\section*{Metal screening length in the pinning factor}

The pinning factor $S=\partial\Phi_B/\partial W$ is the change of the Schottky barrier $\Phi_B$ per unit change of the metal work function $W$. It is set by the potential step that arises when the metal exchanges charge with interface states. The step is derived here for a metal that holds its charge in a screening layer of finite depth.

\subsection*{1. Conventions and premises}

SI units are used, and $q>0$ is the elementary charge. The electrostatic potential is $\varphi(x)$, the field is $F=-\varphi'$, and an electron has the potential energy $-q\varphi$. The zero of $\varphi$ lies deep in the metal. Permittivities are absolute: $\varepsilon=\kappa\varepsilon_0$, with $\kappa$ the dielectric constant. The work function $W$, the electron affinity $\chi$, the band gap $E_g$ and the barrier are energies. Densities of states include both spins. Charges $\sigma$ are per unit area.

\begin{itemize}
\item[(P1)] \emph{Geometry and equilibrium.} The contact is planar and laterally uniform. The metal fills $x<0$, an interface layer fills $0<x<d$, and the semiconductor fills $x>d$. No bias is applied, so one Fermi level $E_F$ holds throughout. The field vanishes deep in the metal and deep in the semiconductor.

\item[(P2)] \emph{Metal.} A degenerate electron gas, confined to $x<0$, moves in a rigid uniform positive background of permittivity $\varepsilon_m$. Its density $n$ is a function of the local Fermi energy $\mu(x)$, measured from the local band bottom (Thomas--Fermi premise). The response is taken to first order in $\varphi$, with $g=\partial n/\partial\mu$ the bulk density of states per unit volume at the Fermi level.

\item[(P3)] \emph{Layer.} The interface layer has a constant permittivity $\varepsilon_i$ and contains no free charge. The plane $x=0$ carries no sheet of free charge. The potential is continuous.

\item[(P4)] \emph{Interface states.} They form a sheet at $x=d$ with $D$ states per unit area and energy. $D$ is constant over the energies at which the occupation changes. The sheet is neutral when $E_F$ coincides with a level $E_0$ in the gap, which lies a fixed energy $\Phi_0=E_c(d)-E_0$ below the conduction band edge. Neither $D$ nor $\Phi_0$ depends on the metal.

\item[(P5)] \emph{Alignment.} For $\varphi=0$ everywhere, the Fermi level of the metal lies $W$ below a reference level, and the conduction band edge lies $\chi$ below the same level. Any dipole that does not come from the transferred charge is contained in $W$ and $\chi$ and is unchanged by the contact. A potential $\varphi(x)$ shifts each local level by $-q\varphi(x)$.

\item[(P6)] \emph{Semiconductor.} It is n-type, with permittivity $\varepsilon_s$ and a uniform density $N_d$ of ionised donors. In its bulk $E_c-E_F=\xi>0$. Its space charge $\sigma_d$ is treated in the depletion approximation.
\end{itemize}

The barrier for electrons is defined by the band edge at the sheet:
\begin{equation}\label{eq:def}
\Phi_B=E_c(d)-E_F .
\end{equation}
The three charges are $\sigma_m$ in the metal, $\sigma_s$ in the interface states and $\sigma_d$ in the depletion region.

\subsection*{2. Screening in the metal}

By (P5) the band bottom of the metal moves by $-q\varphi(x)$. By (P1) the Fermi level stays flat. The local Fermi energy is the difference of the two,
\begin{equation}\label{eq:mu}
\mu(x)=\mu_0+q\varphi(x),
\end{equation}
where $\mu_0$ is the bulk value. The background cancels the electron charge at $\mu=\mu_0$. The net free charge density is therefore
\begin{equation}\label{eq:rho}
\rho(x)=-q\,[\,n(\mu_0+q\varphi)-n(\mu_0)\,]=-q^2g\,\varphi(x),
\end{equation}
where the last form is the linear response of (P2). Insert it in Poisson's equation $\varepsilon_m\varphi''=-\rho$:
\begin{equation}\label{eq:tf}
\varphi''=\frac{\varphi}{L_m^2},\qquad
L_m=\sqrt{\frac{\varepsilon_m}{q^2g}} .
\end{equation}
This defines the Thomas--Fermi length $L_m$. The definition includes the background permittivity.

The solutions are $e^{x/L_m}$ and $e^{-x/L_m}$. The second diverges for $x\to-\infty$ and is excluded, which leaves
\begin{equation}\label{eq:phi}
\varphi(x)=\varphi(0)\,e^{x/L_m},\qquad x\le 0 .
\end{equation}
Integrate \eqref{eq:rho} over the metal and use $q^2g=\varepsilon_m/L_m^2$:
\begin{equation}\label{eq:sigm}
\sigma_m=\int_{-\infty}^{0}\rho\,\mathrm{d}x
=-q^2gL_m\,\varphi(0)
=-\frac{\varepsilon_m}{L_m}\,\varphi(0).
\end{equation}
Expressed through the total charge, the potential, charge density and field in the metal are
\begin{equation}\label{eq:prof}
\varphi=-\frac{\sigma_mL_m}{\varepsilon_m}\,e^{x/L_m},\qquad
\rho=\frac{\sigma_m}{L_m}\,e^{x/L_m},\qquad
F=\frac{\sigma_m}{\varepsilon_m}\,e^{x/L_m}.
\end{equation}
A positively charged metal has $\varphi(0)<0$: its band bottom is raised at the surface and electrons are pushed out of the screening layer. The centroid of the charge lies at
\begin{equation}\label{eq:cent}
\bar x=\frac{1}{\sigma_m}\int_{-\infty}^{0}x\,\rho\,\mathrm{d}x=-L_m .
\end{equation}
The drop $\sigma_mL_m/\varepsilon_m$ inside the metal is thus that of a sheet $\sigma_m$ placed a distance $L_m$ behind the surface, in a dielectric of permittivity $\varepsilon_m$.

\subsection*{3. The dipole step}

From \eqref{eq:prof} the displacement just inside the metal is $\varepsilon_mF(0^-)=\sigma_m$. By (P3) and Gauss's law it is continuous at $x=0$ and constant across the layer. The field in the layer is therefore $\sigma_m/\varepsilon_i$, and
\begin{equation}\label{eq:phid}
\varphi(d)=\varphi(0)-\frac{\sigma_md}{\varepsilon_i}
=-\sigma_m\left(\frac{d}{\varepsilon_i}+\frac{L_m}{\varepsilon_m}\right).
\end{equation}
The bracket is the inverse of a capacitance per unit area, that of the layer and the screening region in series:
\begin{equation}\label{eq:C}
\frac1C=\frac{d}{\varepsilon_i}+\frac{L_m}{\varepsilon_m}.
\end{equation}
Define the dipole step $\Delta$ as the rise in electron potential energy from the bulk of the metal to the sheet. Then
\begin{equation}\label{eq:Delta}
\Delta=-q\varphi(d)=\frac{q\sigma_m}{C}=\Delta_i+\Delta_m,\qquad
\Delta_i=\frac{q\sigma_md}{\varepsilon_i},\qquad
\Delta_m=\frac{q\sigma_mL_m}{\varepsilon_m}.
\end{equation}
Both parts have the sign of $\sigma_m$. No property of the semiconductor has entered, so \eqref{eq:Delta} holds however the opposite charge is shared between interface states and depletion region.

\subsection*{4. Band alignment and charge of the states}

Deep in the metal $\varphi=0$, and by (P5) the reference level lies at $E_F+W$. At the sheet it lies at $E_F+W-q\varphi(d)$. The conduction band edge is $\chi$ lower. With \eqref{eq:def} and \eqref{eq:Delta},
\begin{equation}\label{eq:align}
\Phi_B=W-\chi+\Delta .
\end{equation}
A positive charge on the metal raises the barrier above $W-\chi$.

Let $f$ be the Fermi function. By (P4) the number of electrons per unit area that the sheet holds in excess of neutrality is
\begin{equation}\label{eq:Nint}
N=D\int_{-\infty}^{\infty}[\,f(E-E_F)-f(E-E_0)\,]\,\mathrm{d}E .
\end{equation}
The integral vanishes at $E_F=E_0$. Its derivative with respect to $E_F$ is $-\int f'\,\mathrm{d}E=f(-\infty)-f(\infty)=1$. Hence $N=D(E_F-E_0)$, whatever the temperature. Measure both levels from $E_c(d)$, so that $E_F-E_0=\Phi_0-\Phi_B$. The charge of the sheet is
\begin{equation}\label{eq:sigs}
\sigma_s=-qN=-qD\,(\Phi_0-\Phi_B).
\end{equation}
The sheet is negative when the Fermi level lies above $E_0$.

The field vanishes far from the contact on both sides (P1). Gauss's law then requires $\sigma_m+\sigma_s+\sigma_d=0$, or
\begin{equation}\label{eq:neut}
\sigma_m=qD\,(\Phi_0-\Phi_B)-\sigma_d .
\end{equation}

\subsection*{5. Barrier and pinning factor}

Insert \eqref{eq:neut} in \eqref{eq:Delta}, and the result in \eqref{eq:align}:
\begin{equation}\label{eq:self}
\Phi_B=W-\chi+\gamma\,(\Phi_0-\Phi_B)-\frac{q\sigma_d}{C}.
\end{equation}
The dimensionless coupling $\gamma$ has one part from the layer and one from the metal:
\begin{equation}\label{eq:gam}
\gamma=\frac{q^2D}{C}=\gamma_i+\gamma_m,\qquad
\gamma_i=\frac{q^2Dd}{\varepsilon_i},\qquad
\gamma_m=\frac{q^2DL_m}{\varepsilon_m}.
\end{equation}
Set $\sigma_d=0$ until Section 8, and call the resulting barrier $\Phi_*$. Collecting the terms in the barrier gives $(1+\gamma)\Phi_*=W-\chi+\gamma\Phi_0$. Divide by $1+\gamma$:
\begin{equation}\label{eq:bar}
\Phi_*=S\,(W-\chi)+(1-S)\,\Phi_0 ,
\end{equation}
\begin{equation}\label{eq:S}
\boxed{\;S=\frac{1}{1+\gamma}
=\frac{1}{1+q^2D\left(\dfrac{d}{\varepsilon_i}+\dfrac{L_m}{\varepsilon_m}\right)}\;}
\end{equation}
By \eqref{eq:bar} this $S$ is the derivative $\partial\Phi_*/\partial W$, taken at fixed $\chi$, $\Phi_0$, $D$, $d$, $\varepsilon_i$, $L_m$ and $\varepsilon_m$. The result holds under (P1)--(P5) with $\sigma_d=0$.

Since $0<S\le1$, the barrier is a weighted mean of $W-\chi$ and $\Phi_0$. If both lie between $0$ and $E_g$, the Fermi level at the sheet lies in the gap. For $D=0$ one has $S=1$ and $\Phi_*=W-\chi$, the Schottky--Mott limit. For $D\to\infty$ one has $S\to0$ and $\Phi_*\to\Phi_0$, the Bardeen limit.

Introduce the mismatch
\begin{equation}\label{eq:M}
M=\Phi_0-(W-\chi),
\end{equation}
which is the height of the metal's Fermi level above $E_0$ before any charge is transferred. Equation \eqref{eq:bar} becomes the first of the following relations. The second follows from \eqref{eq:sigs} and the third from \eqref{eq:align}:
\begin{equation}\label{eq:three}
\Phi_*=\Phi_0-SM,\qquad
N=\frac{\sigma_m}{q}=DSM,\qquad
\Delta=(1-S)\,M .
\end{equation}
With $1-S=(\gamma_i+\gamma_m)S$ the mismatch splits into three parts:
\begin{equation}\label{eq:split}
M=\underbrace{SM}_{E_F-E_0}
+\underbrace{\gamma_iSM}_{\Delta_i}
+\underbrace{\gamma_mSM}_{\Delta_m}.
\end{equation}
The filling of the states, the drop in the layer and the drop in the metal take up the mismatch in the ratio $1:\gamma_i:\gamma_m$.

\subsection*{6. Consequences}

Throughout this section $D>0$.

\paragraph{A finite screening length strengthens pinning.}
An ideal metal is the limit $g\to\infty$ at fixed $\varepsilon_m$, in which $L_m\to0$. Its pinning factor is $S_{\rm id}=1/(1+\gamma_i)$. From \eqref{eq:S},
\begin{equation}\label{eq:strong}
\frac1S-\frac1{S_{\rm id}}=\gamma_m>0,\qquad
\left(\frac{\partial S}{\partial L_m}\right)_{\varepsilon_m}
=-\frac{q^2D}{\varepsilon_m}\,S^2<0 .
\end{equation}
A longer screening length lowers $S$. By \eqref{eq:three}, for $M\ne0$ it brings the barrier closer to $\Phi_0$, increases $|\Delta|$ and reduces $|N|$. A larger step is thus produced by less charge, because the step per unit charge, $q/C$, has grown.

\paragraph{The dipole survives as $d\to0$.}
In this limit $\gamma_i\to0$, while $\gamma_m$ is unchanged:
\begin{equation}\label{eq:zero}
S\to S_0=\frac{1}{1+\gamma_m}<1,\qquad
\Delta\to\frac{\gamma_m}{1+\gamma_m}\,M .
\end{equation}
The step is nonzero unless $M=0$, in which case no charge is transferred. By \eqref{eq:cent} the centroids of the two opposite charges are $d+L_m$ apart, and they remain $L_m$ apart at $d=0$. The whole step then lies in the metal. For an ideal metal with finite $D$ the same limit gives $S\to1$ and $\Delta\to0$: the charge $qDM$ is transferred across zero distance and shifts no level.

Since $\gamma_i\ge0$, one has $S\le S_0$. At given $D$ and a given metal, no choice of the thickness or permittivity of the layer raises $S$ above $S_0$.

\paragraph{Equivalent thickness.}
Equation \eqref{eq:S} takes the ideal-metal form when the layer is given an added thickness $d_m$:
\begin{equation}\label{eq:deff}
S=\frac{1}{1+q^2D\,(d+d_m)/\varepsilon_i},\qquad
d_m=\frac{\varepsilon_i}{\varepsilon_m}\,L_m .
\end{equation}
The share of the step that lies in the metal is $\Delta_m/\Delta=d_m/(d+d_m)$. It exceeds one half for $d<d_m$. The length to be compared with $d$ is therefore the screening length scaled by the ratio of the permittivities.

Suppose a given $S$ is converted into a density of states with the ideal-metal formula, at known $d>0$ and $\varepsilon_i$. The apparent density is
\begin{equation}\label{eq:Dapp}
D_{\rm app}=\frac{\varepsilon_i}{q^2d}\left(\frac1S-1\right)
=D\left(1+\frac{d_m}{d}\right),
\end{equation}
which is larger than $D$.

\paragraph{Role of the background permittivity.}
By \eqref{eq:tf}, $L_m$ itself depends on $\varepsilon_m$. In terms of the density of states,
\begin{equation}\label{eq:gdep}
\frac{L_m}{\varepsilon_m}=\frac{1}{q\sqrt{\varepsilon_mg}},\qquad
\gamma_m=\frac{qD}{\sqrt{\varepsilon_mg}} .
\end{equation}
At fixed $g$ the metal term falls as $\varepsilon_m^{-1/2}$. Raising $\varepsilon_m$ by a factor of 4 doubles $L_m$ and halves $\gamma_m$. Lowering $g$ at fixed $\varepsilon_m$ strengthens the pinning.

\paragraph{Comparing two metals.}
Let metals 1 and 2 meet the same layer and the same states. Their mismatches are related by $M_2=M_1-(W_2-W_1)$. The first relation of \eqref{eq:three} gives
\begin{equation}\label{eq:two}
\Phi_{*2}-\Phi_{*1}=S_2\,(W_2-W_1)-(S_2-S_1)\,M_1 .
\end{equation}
If both have the same $L_m/\varepsilon_m$, the last term vanishes and the ratio of barrier difference to work function difference is $S$. If they differ in $L_m/\varepsilon_m$ and $M_1\ne0$, their barriers differ even at equal work function.

\subsection*{7. The same result from the energy}

Take zero temperature and $\sigma_d=0$. Move $N$ electrons per unit area from the metal to the states, so that $\sigma_m=qN$, and treat $N$ as a variable. By \eqref{eq:prof} the electron density of the metal changes by $\delta n=-(N/L_m)\,e^{x/L_m}$. The energy per unit area is the sum of the level energies, counted at $\varphi=0$, and the field energy.

\emph{Levels of the sheet.} The electrons fill the states from $E_0$ to $E_0+N/D$. This costs $NE_0+N^2/(2D)$.

\emph{Levels of the metal.} The energy density of the gas has first derivative $\mu$ and second derivative $1/g$ with respect to $n$. To first order the removal of the electrons changes the energy by $-NE_F$. Together with $NE_0$ this gives $-MN$, by the meaning of \eqref{eq:M}. With $1/g=q^2L_m^2/\varepsilon_m$, the second-order term is
\begin{equation}\label{eq:Ugas}
U_{\rm gas}=\int_{-\infty}^{0}\frac{(\delta n)^2}{2g}\,\mathrm{d}x
=\frac{N^2}{4gL_m}
=\frac{q^2N^2L_m}{4\varepsilon_m}.
\end{equation}

\emph{Field.} The energy density in a linear dielectric is $\varepsilon F^2/2$. The metal and the layer contribute
\begin{equation}\label{eq:Ufield}
U_{\rm field}=\int_{-\infty}^{0}\frac{\varepsilon_mF^2}{2}\,\mathrm{d}x
+\frac{q^2N^2d}{2\varepsilon_i}
=\frac{q^2N^2L_m}{4\varepsilon_m}+\frac{q^2N^2d}{2\varepsilon_i}.
\end{equation}
Adding all terms and using \eqref{eq:C},
\begin{equation}\label{eq:U}
U(N)=-MN+\frac{N^2}{2D}+\frac{q^2N^2}{2C}.
\end{equation}
The coefficient of $N^2$ is positive, so the stationary point is a minimum. It lies at
\begin{equation}\label{eq:Nmin}
N=\frac{M}{1/D+q^2/C}=DSM ,
\end{equation}
in agreement with \eqref{eq:three}. Equations \eqref{eq:Ugas} and \eqref{eq:Ufield} show the origin of the term $L_m/\varepsilon_m$: half of it is field energy inside the metal, and half is the energy needed to change the density of the electron gas.

\subsection*{8. Effect of the depletion charge}

Now restore $\sigma_d$, and let $\Phi_*>\xi$. By (P6) the charge density is $qN_d$ over a width $w$ and zero beyond it. Two integrations of Poisson's equation, starting from zero field at the edge of the depletion region, give the band bending $\Phi_B-\xi=q^2N_dw^2/(2\varepsilon_s)$. Hence
\begin{equation}\label{eq:sigd}
\sigma_d=qN_dw=\sqrt{2\varepsilon_sN_d\,(\Phi_B-\xi)} .
\end{equation}
Solving \eqref{eq:self} as before, but with its last term kept, gives $\Phi_B=\Phi_*-Sq\sigma_d/C$. With \eqref{eq:sigd} this reads
\begin{equation}\label{eq:b}
\Phi_B=\Phi_*-\sqrt{b\,(\Phi_B-\xi)},\qquad
b=2\varepsilon_sN_d\left(\frac{qS}{C}\right)^2 ,
\end{equation}
where $b$ is an energy. Put $y=\sqrt{\Phi_B-\xi}$. Then $y^2+\sqrt b\,y=\Phi_*-\xi$, which has one positive root. The barrier is lowered by $\sqrt b\,y$, that is by
\begin{equation}\label{eq:low}
\delta_d=\Phi_*-\Phi_B
=\frac12\left[\sqrt{b^2+4b\,(\Phi_*-\xi)}-b\right].
\end{equation}
Since $y^2<\Phi_*-\xi$, the lowering obeys $\delta_d<\sqrt{b\,(\Phi_*-\xi)}$. It vanishes as $N_d\to0$.

For the slope, differentiate \eqref{eq:sigd}: $\partial\sigma_d/\partial\Phi_B=\varepsilon_sN_d/\sigma_d=\varepsilon_s/(qw)$. Differentiating \eqref{eq:self} with respect to $W$ then gives
\begin{equation}\label{eq:Sd}
S_d=\frac{\partial\Phi_B}{\partial W}
=\frac{1}{1+\left(q^2D+\dfrac{\varepsilon_s}{w}\right)
\left(\dfrac{d}{\varepsilon_i}+\dfrac{L_m}{\varepsilon_m}\right)} .
\end{equation}
The depletion capacitance $\varepsilon_s/w$ adds to the capacitance $q^2D$ of the states, and the metal enters through the same bracket as before. Equation \eqref{eq:Sd} reduces to \eqref{eq:S} for $\varepsilon_s/w\ll q^2D$.

\subsection*{9. Size of the nonlinear screening term}

Keep the Thomas--Fermi premise but go one order beyond linear response, with $\sigma_d=0$. Take for the metal a free-electron gas at zero temperature, with electron mass $m_e$ and Fermi wave number $k_F$:
\begin{equation}\label{eq:free}
n_0=\frac{k_F^3}{3\pi^2},\qquad
\mu_0=\frac{\hbar^2k_F^2}{2m_e},\qquad
g=\frac{3n_0}{2\mu_0}=\frac{m_ek_F}{\pi^2\hbar^2}.
\end{equation}
Put $u=q\varphi/\mu_0$. By \eqref{eq:mu} the density is $n=n_0(1+u)^{3/2}$ for $u>-1$. With the first form of \eqref{eq:rho} and the length defined in \eqref{eq:tf}, Poisson's equation becomes
\begin{equation}\label{eq:nl}
L_m^2\,u''=\frac23\left[(1+u)^{3/2}-1\right].
\end{equation}
Multiply by $2u'$ and integrate from $x=-\infty$, where $u=u'=0$:
\begin{equation}\label{eq:first}
L_m^2\,u'^2=\frac43\left[\frac25\left((1+u)^{5/2}-1\right)-u\right]
=u^2+\frac{u^3}{6}+O(u^4).
\end{equation}
The solution decays into the metal, so $u'$ has the sign of $u$, and $L_mu'=u+u^2/12+O(u^3)$.

Gauss's law gives $\sigma_m=-\varepsilon_m\varphi'(0)$. Define $s=q\sigma_mL_m/(\varepsilon_m\mu_0)$, the linear drop $\Delta_m$ of \eqref{eq:Delta} in units of $\mu_0$. Then $s=-L_mu'(0)=-u(0)-u(0)^2/12+\dots$, and inversion of the series gives $-u(0)=s+s^2/12+O(s^3)$. The drop in the metal is
\begin{equation}\label{eq:drop}
-q\varphi(0)=\Delta_m+\frac{\Delta_m^2}{12\mu_0}+\dots
\end{equation}
The added term enters the right side of \eqref{eq:self} in the same way as a change of $W$. It therefore shifts the barrier by $S$ times its value. To leading order the barrier rises by
\begin{equation}\label{eq:dnl}
\delta_{\rm nl}=\frac{S\,\Delta_m^2}{12\mu_0},
\end{equation}
with $\Delta_m$ taken from \eqref{eq:split}. The expansion parameter behind the linear response of (P2) is thus $|\Delta_m|/\mu_0$.

\subsection*{10. Numerical illustration: a model of Al on Si}

\paragraph{Inputs.}
Three compiled values are used: the work function of Al(100), $W$ = 4.31 eV (Tran 2019); the band gap of Si at 300 K, $E_g$ = 1.12 eV (Wing 2021); and the static dielectric constant of Si at the same temperature, $\kappa_s$ = 11.7 (Ioffe Institute).

The remaining quantities are assumed parameters, so the results are those of the model and not of the real contact.
\begin{itemize}
\item Metal: a free-electron gas with assumed $L_m$ = 0.05 nm and assumed $\kappa_m$ = 1.
\item Layer: an assumed thickness $d$ = 0.3 nm, and a dielectric constant $\kappa_i$ assumed equal to $\kappa_s$.
\item States: an assumed density $D$ = 3 × 10¹⁴ cm$^{-2}$\,eV$^{-1}$, with $E_0$ assumed to lie 0.35 eV above the valence band edge.
\item Semiconductor: assumed values $\chi$ = 4.0 eV, $N_d$ = 10¹⁷ cm$^{-3}$ and $\xi$ = 0.15 eV.
\end{itemize}

\paragraph{Mismatch.}
The neutrality level lies $\Phi_0$ = 0.77 eV below the conduction band edge, and $W-\chi$ = 0.31 eV. Both lie between $0$ and $E_g$. By \eqref{eq:M}, $M$ = 0.46 eV. The mismatch is positive, so electrons pass from the metal to the states and the barrier rises above $W-\chi$.

\paragraph{Couplings.}
The two lengths in $\varepsilon_0/C$ are $d/\kappa_i$ = 0.0256 nm and $L_m/\kappa_m$ = 0.0500 nm. Multiplied by $q^2D/\varepsilon_0$ = 54.3 nm$^{-1}$, they give $\gamma_i$ = 1.39 and $\gamma_m$ = 2.71. By \eqref{eq:deff} the metal adds the thickness $d_m$ = 0.585 nm to the layer. The metal term is the larger one, although $L_m$ is shorter than $d$.

The pinning factor with a finite screening length levels off at $S_0$ = 0.269 as the layer is thinned, while that of the ideal metal rises to 1. Both curves show \eqref{eq:S} against $d$ at fixed $D$ = 3 × 10¹⁴ cm$^{-2}$\,eV$^{-1}$ and $\kappa_i$ = 11.7, the lower one with $L_m$ = 0.05 nm and $\kappa_m$ = 1. They approach each other for $d\gg d_m$, where the layer carries most of the dipole step.

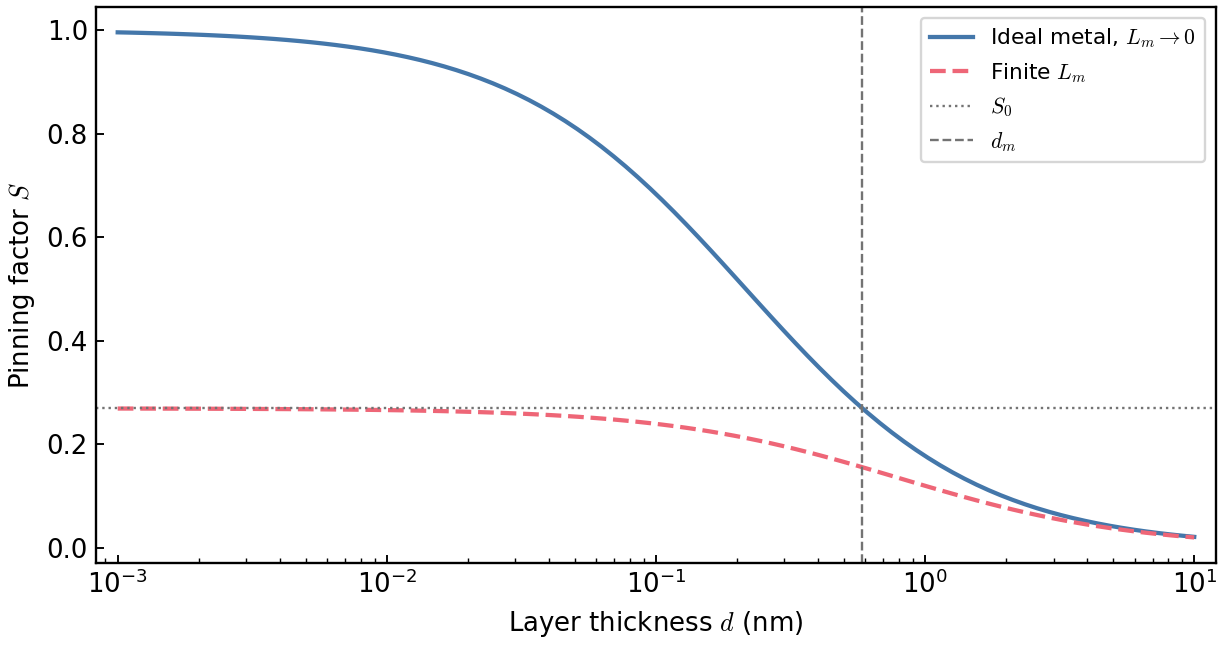

Equations \eqref{eq:S} and \eqref{eq:three} give the following values, with and without the layer and the screening length.

\begin{center}
\begin{tabular}{lcccc}
\hline
Case & $S$ & $\Phi_*$ (eV) & $\Delta$ (eV) & $N$ (cm$^{-2}$)\\
\hline
Ideal metal, $d\to0$ & 1 & 0.310 & 0 & 1.38 × 10¹⁴\\
Ideal metal, with layer & 0.418 & 0.578 & 0.268 & 5.77 × 10¹³\\
Finite $L_m$, $d\to0$ & 0.269 & 0.646 & 0.336 & 3.72 × 10¹³\\
Finite $L_m$, with layer & 0.196 & 0.680 & 0.370 & 2.70 × 10¹³\\
\hline
\end{tabular}
\end{center}

In the last row the mismatch splits according to \eqref{eq:split} into $E_F-E_0$ = 0.090 eV, $\Delta_i$ = 0.125 eV and $\Delta_m$ = 0.245 eV. The metal carries 66\,\% of the dipole step. By \eqref{eq:Dapp}, reading this $S$ with the ideal-metal formula would overstate $D$ by a factor of 2.95.

\paragraph{Corrections.}
By \eqref{eq:low} the depletion charge lowers the barrier by $\delta_d$ = 2.2 meV. The depletion width is $w$ = 82.6 nm, and \eqref{eq:Sd} gives the slope $S_d$ = 0.1954, against $S$ = 0.1958.

With \eqref{eq:tf} and \eqref{eq:free}, the assumed screening length corresponds to $n_0$ = 1.55 × 10²³ cm$^{-3}$ and $\mu_0$ = 10.5 eV. The expansion parameter is $\Delta_m/\mu_0$ = 0.023, and by \eqref{eq:dnl} nonlinear screening raises the barrier by $\delta_{\rm nl}$ = 0.093 meV.

\paragraph{Result.}
In this model the screening length lowers the pinning factor from 0.418 to 0.196 and raises the barrier by 0.102 eV. The magnitudes of the two corrections add up to less than a twentieth of that rise. With the layer removed, the metal alone sustains a dipole step of 0.336 eV and holds the pinning factor at $S_0$ = 0.269.